# Reading an approximation-and-error figure: water speed under a rinse jet

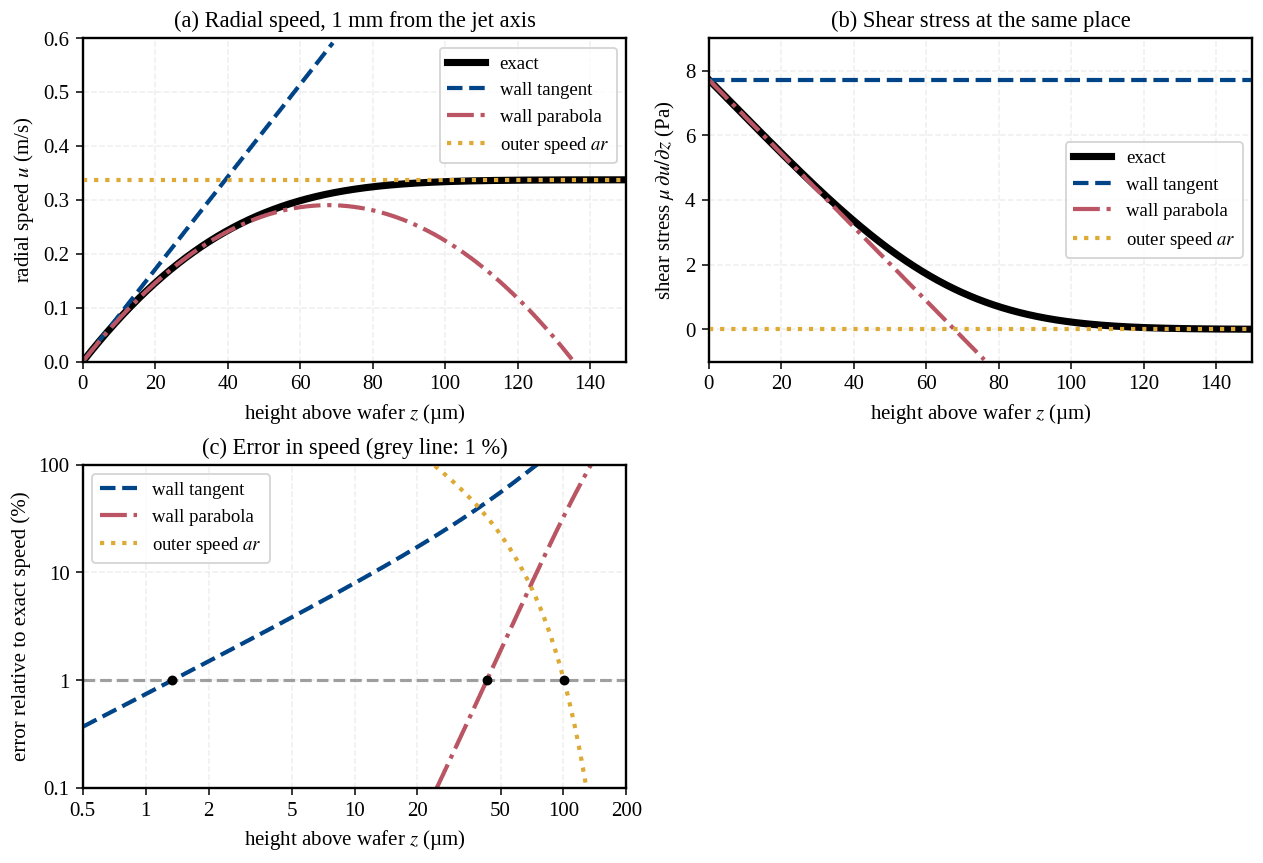

A water jet strikes a flat wafer and spreads outwards. The black curves come from a numerical solution for steady, laminar flow whose outer speed is $ar$, with $r$ the distance from the jet axis and $a=337.5\ \mathrm{s^{-1}}$ an estimated strain rate. How far can three simpler formulas replace it?

**1. Find what each formula keeps.** In panel (a), the blue line keeps only the slope at the wafer. The salmon curve adds a curvature term, and the yellow line ignores the wafer altogether.

Panel (b) shows why the curvature helps. The black stress curve starts as a nearly straight descent. Close to the wafer the liquid is too slow for its inertia to matter much, so viscosity balances a pressure force that is the same at every height. Stress that falls linearly means speed that follows a parabola.

**2. Choose a tolerance, then read across.** In panel (c), the grey line marks 1 %. Its three black dots set the limits, where $\tau_w=7.7$ Pa is the wall stress, $\mu$ the viscosity and $\nu$ the kinematic viscosity:

| Formula for $u$ | Within 1 % |
|---|---|
| $\tau_w z/\mu$ | below about 1.3 µm |
| $\tau_w z/\mu-a^2rz^2/(2\nu)$ | below about 43 µm |
| $ar$ | above about 100 µm |

**3. Use the slopes to change the tolerance.** On logarithmic axes, a straight line is a power law. The blue error grows roughly as $z$, so a tolerance ten times stricter costs a factor of ten in range. The salmon error grows roughly as $z^4$, because the next term in the speed is of order $z^5$. Follow that line down to the bottom edge, at 0.1 %: the usable range has not even halved. The yellow curve keeps steepening as it falls, so a little extra height buys a lot of accuracy.

**4. Look for the gap.** Between the second and third dots, no formula here meets 1 %. Now find where salmon and yellow cross. The height of that crossing is the worst error you would make by using the parabola below it and the outer speed above it. If your work tolerates that error, two one-line formulas cover every height.

**5. Check the quantity you need.** Panel (c) judges speed only. At 50 µm the parabola's speed is about 2 % off, but in panel (b) its stress is about 2.0 Pa against 2.5 Pa, an error of a fifth. Differentiating a good approximation can give a poor one.

**6. Carry the ranges over.** Heights scale with $\ell=\sqrt{\nu/a}$, here 51.6 µm. For another jet of this kind, near its axis, the parabola holds to 1 % up to $43/51.6=0.83\,\ell$, and the outer speed takes over at about $1.94\,\ell$.